\section*{Appendix: Membrane thickness from the Kramers--Kronig sum rule}

\subsection*{Problem}

A model silicon nitride membrane has an assumed low-frequency electronic refractive index $n=2.0$. A parallel electron beam, accelerated through $V=200$~kV, crosses it at normal incidence. The collection semi-angle is $b=0.01$~rad, and the zero-loss peak holds $I_0=100000$ counts. The single-scattering intensity $S(E)$, in counts per unit energy loss $E$, is constant within each of six bins and zero elsewhere, with these made-up counts $N_i$:

\begin{center}
\begin{tabular}{ccc}
Bin $i$ & $E_{i-1}$ to $E_i$ (eV) & $N_i$ \\
\hline
1 & 5 to 15 & 3000 \\
2 & 15 to 25 & 15000 \\
3 & 25 to 35 & 9500 \\
4 & 35 to 45 & 3500 \\
5 & 45 to 55 & 1500 \\
6 & 55 to 65 & 500
\end{tabular}
\end{center}

Find the thickness $t$, and its change if $n=2.1$ is assumed instead.

\subsection*{Solution}

We neglect surface losses, retardation and elastic scattering, and take $b\ll1$ and $E\ll eV$. The membrane is homogeneous and isotropic, with an electronic dielectric function $\varepsilon(\omega)$ independent of wave vector. Units are SI, fields vary with time $\tau$ as $\exp(i\mathbf{k}\cdot\mathbf{r}-i\omega\tau)$, and $E=\hbar\omega$.

An electron of charge $-e$, rest mass $m$ and speed $v$ along $z$ creates, by Poisson's equation, the potential $-2\pi e\,\delta(\omega-k_zv)/(\varepsilon_0\varepsilon k^2)$. Evaluating its field at the electron and using $\varepsilon(-\omega)=\varepsilon^*(\omega)$ gives the stopping force from transverse wave numbers $q\le q_b$:
\begin{equation}
f=\frac{e^2}{\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\frac{ik_z}{k^2\varepsilon(k_zv)}
=\frac{e^2}{4\pi^3\varepsilon_0v^2}\int_0^\infty\omega\,d\omega\int_{q\le q_b}d^2q\,\frac{\mathrm{Im}(-1/\varepsilon)}{q^2+\omega^2/v^2}.
\end{equation}
Each component transfers energy $\hbar\omega$, so the scattering probability $P$ obeys $ft=\int E\,(dP/dE)\,dE$ component by component. The scattering angle is $\theta=\hbar q/(\gamma mv)$, with Lorentz factor $\gamma$, and $q_b$ corresponds to $\theta=b$. With $\theta_E=E/(\gamma mv^2)$ and the Bohr radius $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$,
\begin{equation}
\frac{dP}{dE}=\frac{t\,\mathrm{Im}(-1/\varepsilon)}{\pi^2a_0mv^2}\int_0^b\frac{2\pi\theta\,d\theta}{\theta^2+\theta_E^2}
=\frac{t\,\mathrm{Im}(-1/\varepsilon)}{\pi a_0mv^2}\ln\!\left(1+\frac{b^2}{\theta_E^2}\right).
\label{eq:kk-loss}
\end{equation}
For independent collisions, the zero-loss and single-scattering intensities share the same Poisson attenuation factor, so $S=I_0\,dP/dE$.

We take $1/\varepsilon$ to be analytic in the upper half-plane and to tend to 1 at high frequency. With $\varepsilon(0)=n^2$, the Kramers--Kronig relation at zero frequency reads
\begin{equation}
1-\frac{1}{n^2}=\frac{2}{\pi}\int_0^\infty\mathrm{Im}\!\left(-\frac{1}{\varepsilon}\right)\frac{dE}{E}.
\end{equation}
Substituting $\mathrm{Im}(-1/\varepsilon)$ from Eq.~\eqref{eq:kk-loss} yields
\begin{equation}
t=\frac{2a_0mv^2}{I_0(1-1/n^2)}\int_0^\infty\frac{S(E)\,dE}{E\ln(1+b^2/\theta_E^2)}.
\label{eq:kk-thickness}
\end{equation}

Here $\gamma=1+eV/(mc^2)=1.391$ and $v/c=\sqrt{1-\gamma^{-2}}=0.6953$. Hence $mv^2=247.0$~keV, $\gamma mv^2=343.7$~keV and $2a_0mv^2=26.15$~keV\,nm. The integral in Eq.~\eqref{eq:kk-thickness} equals $\sum_iN_iw_i$, where
\begin{equation}
w_i=\frac{1}{E_i-E_{i-1}}\int_{E_{i-1}}^{E_i}\frac{dE}{E\ln(1+b^2/\theta_E^2)}.
\end{equation}
Numerical integration gives

\begin{center}
\begin{tabular}{c|cccccc}
Bin $i$ & 1 & 2 & 3 & 4 & 5 & 6 \\
\hline
$w_i$ (keV$^{-1}$) & 9.206 & 4.936 & 3.539 & 2.817 & 2.369 & 2.062
\end{tabular}
\end{center}

Thus $\sum_iN_iw_i/I_0=1.497$~keV$^{-1}$, and the model membrane has the thickness
\begin{equation}
t=\frac{(26.15\ \mathrm{keV\,nm})\,(1.497\ \mathrm{keV}^{-1})}{ 0.750 }=52.2\ \mathrm{nm}.
\end{equation}

At fixed spectrum, $t\propto n^2/(n^2-1)$, so
\begin{equation}
\frac{\partial\ln t}{\partial\ln n}=-\frac{2}{n^2-1}.
\end{equation}
A larger assumed index therefore lowers the thickness. For $n=2.1$, Eq.~\eqref{eq:kk-thickness} gives $t=50.6$~nm, a decrease of 3.0\%.

Compared with the linear estimate from the slope at $n=2.0$, the full thickness of Eq.~\eqref{eq:kk-thickness} rises faster toward small $n$ and falls more slowly toward large $n$, as the figure shows for the same spectrum at $V=200$~kV and $b=0.01$~rad. The full curve flattens toward the limit $t=39.1$~nm for $n\to\infty$, so an error in the assumed index matters most when the index is small.

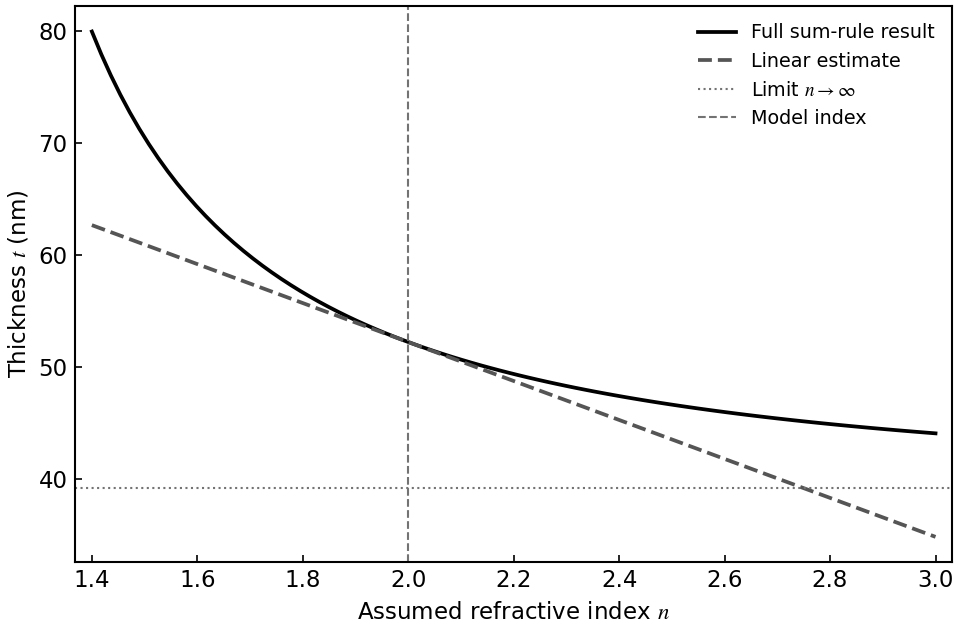

